# Nonmagnetic Pr³⁺ ground states: crystal-field levels and Van Vleck susceptibility

## Problem

A metal film is modelled as cubic PrPb₃. Each Pr³⁺ ion is a 4f² ion in its Hund's-rule multiplet, with $S=1$, $L=5$ and $J=4$, and it sits on a site of full cubic symmetry. The ions are independent, other multiplets are left out, and the field acting on each ion is $B=\mu_0H$. The susceptibility sought is the 4f contribution.

With $z$ along a fourfold axis, the crystal-field Hamiltonian in the Lea–Leask–Wolf convention is

$$
\mathcal H_{\rm CF}=W\,[\,x\,h_4+y\,h_6\,],\qquad y=1-|x|,
$$

$$
h_4=\frac{O_4^0+5O_4^4}{F_4},\qquad h_6=\frac{O_6^0-21O_6^4}{F_6}.
$$

Here $O_k^q$ are the standard Stevens operators, $F_4=$ 60 and $F_6=$ 1260. The coefficients of the two cubic operator sums are therefore $B_4=Wx/F_4$ and $B_6=Wy/F_6$.

| Quantity | Value | Status |
|---|---|---|
| Energy scale $W$ | −0.1 meV | assumed |
| Mixing parameter $x$ | 0.6 | assumed |
| Cube edge $a$, one Pr per cube | 0.5 nm | assumed |
| Temperature $T$ | 1 K | given |
| Field $B$ along $z$ | 0.1 T | given |

1. Find the crystal-field levels and the ground state.
2. Find the low-temperature susceptibility $\chi$ and the induced moment per ion.
3. Keep $B_4$ but reverse the sign of $B_6$. Find the new ground state and its susceptibility.

## Solution

### Step 1: Matrix elements

Label the states by $m$, the eigenvalue of $J_z$. For $J=4$, the diagonal elements of the Stevens operators reduce to

$$
\langle m|h_4|m\rangle=18-9m^2+\tfrac{7}{12}m^2(m^2-1),
$$

$$
\langle m|h_6|m\rangle=-20+21m^2-\tfrac72m^2(m^2-1)+\tfrac{11}{60}m^2(m^2-1)(m^2-4).
$$

The fourfold terms connect states whose $m$ differs by 4. The ladder-operator elements give:

| Connected states | $h_4$ | $h_6$ |
|---|---|---|
| $\pm4$ and $0$ | $\sqrt{70}$ | $-6\sqrt{70}$ |
| $2$ and $-2$ | $15$ | $42$ |
| $3$ and $-1$; $-3$ and $1$ | $5\sqrt7$ | $3\sqrt7$ |

The nine-dimensional problem thus splits into small blocks.

**Block $\{4,0,-4\}$.** The odd combination $(|4\rangle-|-4\rangle)/\sqrt2$ does not couple to $|0\rangle$. Its eigenvalues are 14 for $h_4$ and 4 for $h_6$. In the basis of the even combination $(|4\rangle+|-4\rangle)/\sqrt2$ and $|0\rangle$,

$$
h_4=16+K,\qquad h_6=-8-6K,\qquad
K=2\begin{pmatrix}-1&\sqrt{35}\\ \sqrt{35}&1\end{pmatrix}.
$$

Since $K^2=144$, $K$ has eigenvalues $\pm12$. The pairs of eigenvalues $(h_4,h_6)$ are $(28,-80)$ and $(4,64)$.

**Block $\{2,-2\}$.** The diagonal elements are $-11$ and $22$. The even combination has eigenvalues $(4,64)$, and the odd one has $(-26,-20)$.

**Blocks $\{3,-1\}$ and $\{-3,1\}$.** In each block,

$$
h_4=-6+5Q,\qquad h_6=-8+3Q,\qquad
Q=\begin{pmatrix}-3&\sqrt7\\ \sqrt7&3\end{pmatrix}.
$$

Since $Q^2=16$, $Q=\pm4$ gives the pairs $(14,4)$ and $(-26,-20)$.

### Step 2: Levels

Collecting equal pairs gives one singlet, one doublet and two triplets:

| Level | Degeneracy | $E/W$ | $E$ (meV) |
|---|---|---|---|
| $\Gamma_1$ | 1 | $28x-80y$ | 1.52 |
| $\Gamma_3$ | 2 | $4x+64y$ | −2.80 |
| $\Gamma_4$ | 3 | $14x+4y$ | −1.00 |
| $\Gamma_5$ | 3 | $-26x-20y$ | 2.36 |

The ground state is the doublet $\Gamma_3$. The gaps needed below are

$$
\Delta_4=E_4-E_3,\qquad \Delta_5=E_5-E_3,
$$

with $\Delta_4=$ 1.80 meV and $\Delta_5=$ 5.16 meV.

### Step 3: Matrix elements of the moment

The block eigenvectors give the states

$$
|\Gamma_1\rangle=\sqrt{\tfrac{5}{24}}\,(|4\rangle+|-4\rangle)+\sqrt{\tfrac{7}{12}}\,|0\rangle,
$$

$$
|\Gamma_3,a\rangle=\sqrt{\tfrac{7}{24}}\,(|4\rangle+|-4\rangle)-\sqrt{\tfrac{5}{12}}\,|0\rangle,\qquad
|\Gamma_3,b\rangle=\frac{|2\rangle+|-2\rangle}{\sqrt2}.
$$

Let $|\Gamma_4,z\rangle=(|4\rangle-|-4\rangle)/\sqrt2$ and $|\Gamma_5,z\rangle=(|2\rangle-|-2\rangle)/\sqrt2$. Applying $J_z$ gives

$$
J_z|\Gamma_3,a\rangle=\sqrt{\tfrac{28}{3}}\,|\Gamma_4,z\rangle,\qquad
J_z|\Gamma_3,b\rangle=2\,|\Gamma_5,z\rangle,
$$

$$
J_z|\Gamma_1\rangle=\sqrt{\tfrac{20}{3}}\,|\Gamma_4,z\rangle.
$$

All matrix elements of $J_z$ within $\Gamma_3$ vanish. The doublet has no first-order Zeeman splitting and contributes no Curie term. Its response comes from field-induced mixing with the triplets.

### Step 4: Susceptibility of the doublet

The Zeeman term is $g_J\mu_BBJ_z$. The Landé formula gives

$$
g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}=\frac45 .
$$

The states $a$ and $b$ mix with different triplet states, so the second-order energy matrix is diagonal:

$$
\delta E_a=-\frac{28}{3}\frac{(g_J\mu_BB)^2}{\Delta_4},\qquad
\delta E_b=-4\,\frac{(g_J\mu_BB)^2}{\Delta_5}.
$$

Each state carries a moment $-\partial(\delta E)/\partial B$. For equal populations, the mean moment is

$$
\bar\mu=g_J^2\mu_B^2B\,s_3,\qquad
s_3=\frac{28}{3\Delta_4}+\frac4{\Delta_5}.
$$

With $n=1/a^3$ ions per volume and $\chi=n\bar\mu/H$,

$$
\boxed{\chi_{\Gamma_3}=\mu_0n\,g_J^2\mu_B^2\left(\frac{28}{3\Delta_4}+\frac4{\Delta_5}\right)}
$$

This is the zero-field susceptibility when the triplets and the singlet are unoccupied. Cubic symmetry makes it the same for every field direction.

Two ratios check the premises at 1 K and 0.1 T:

- The second-order splitting $|\delta E_a-\delta E_b|$ is 0.0011 of $k_BT$, so the two doublet states are almost equally populated.
- The population of $\Gamma_4$ relative to $\Gamma_3$ is $\tfrac32e^{-\Delta_4/k_BT}=$ 1.3 × 10⁻⁹.

### Step 5: Numbers for the doublet

The ion density is $n=$ 8.00 × 10²⁷ m⁻³. The two factors in the boxed formula are

- $\mu_0n\,g_J^2\mu_B^2=$ 0.00345 meV,
- $s_3=$ 5.96 meV⁻¹.

The energy units cancel in the product, leaving the dimensionless SI volume susceptibility

$$
\chi_{\Gamma_3}=\mu_0n\,g_J^2\mu_B^2\,s_3,
$$

whose value is **0.0206**. The induced moment is $\bar\mu=$ **0.0221 $\mu_B$ per ion**.

### Step 6: Reversing $B_6$

Keeping $Wx$ while reversing $Wy$ requires $W\to-W$ and $x\to-x$. The new parameters are $W'=$ 0.100 meV and $x'=$ −0.600, with $y$ unchanged. The same level formulas now give:

| Level | New energy (meV) |
|---|---|
| $\Gamma_1$ | −4.88 |
| $\Gamma_3$ | 2.32 |
| $\Gamma_4$ | −0.680 |
| $\Gamma_5$ | 0.760 |

The ground state is now the singlet $\Gamma_1$. It mixes with $\Gamma_4$ alone, so its second-order shift is

$$
\delta E_1=-\frac{20}{3}\frac{(g_J\mu_BB)^2}{E_4-E_1}.
$$

Differentiating as before gives the zero-temperature Van Vleck susceptibility

$$
\boxed{\chi_{\Gamma_1}(0)=\frac{40}{3}\,\frac{\mu_0n\,g_J^2\mu_B^2}{E_4-E_1}}
$$

With $E_4-E_1=$ 4.20 meV, the result is $\chi_{\Gamma_1}(0)=$ **0.0110**.

## Result

| Model | Ground state | $\chi$ (SI) |
|---|---|---|
| Original parameters | $\Gamma_3$ doublet | 0.0206 |
| $B_6$ reversed | $\Gamma_1$ singlet | 0.0110 |

Both ground states lack a permanent magnetic dipole moment, yet both have a positive susceptibility. In this model, reversing $B_6$ changes the ground state and lowers the susceptibility by a factor of 1.88.

The susceptibility $\chi$, calculated with thermal occupation of all nine states, is plotted against temperature for the original parameters ($W=$ −0.1 meV, $x=$ 0.6) and for reversed $B_6$, with $B=$ 0.1 T and $a=$ 0.5 nm held fixed. At low temperature each curve is flat and lies on the value from its boxed formula, marked by a horizontal line. On warming, both curves fall below these values and nearly merge.

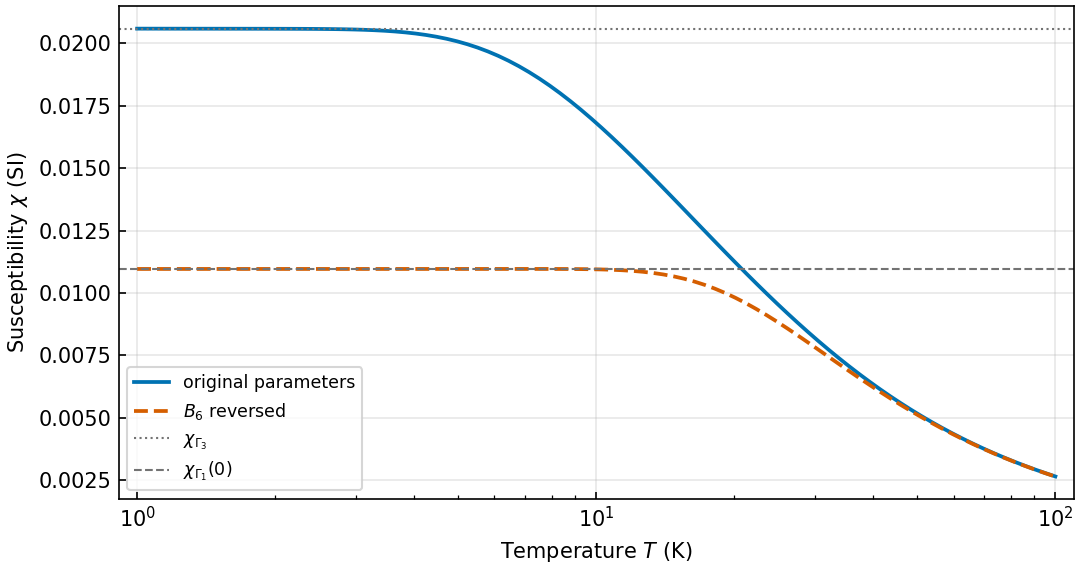

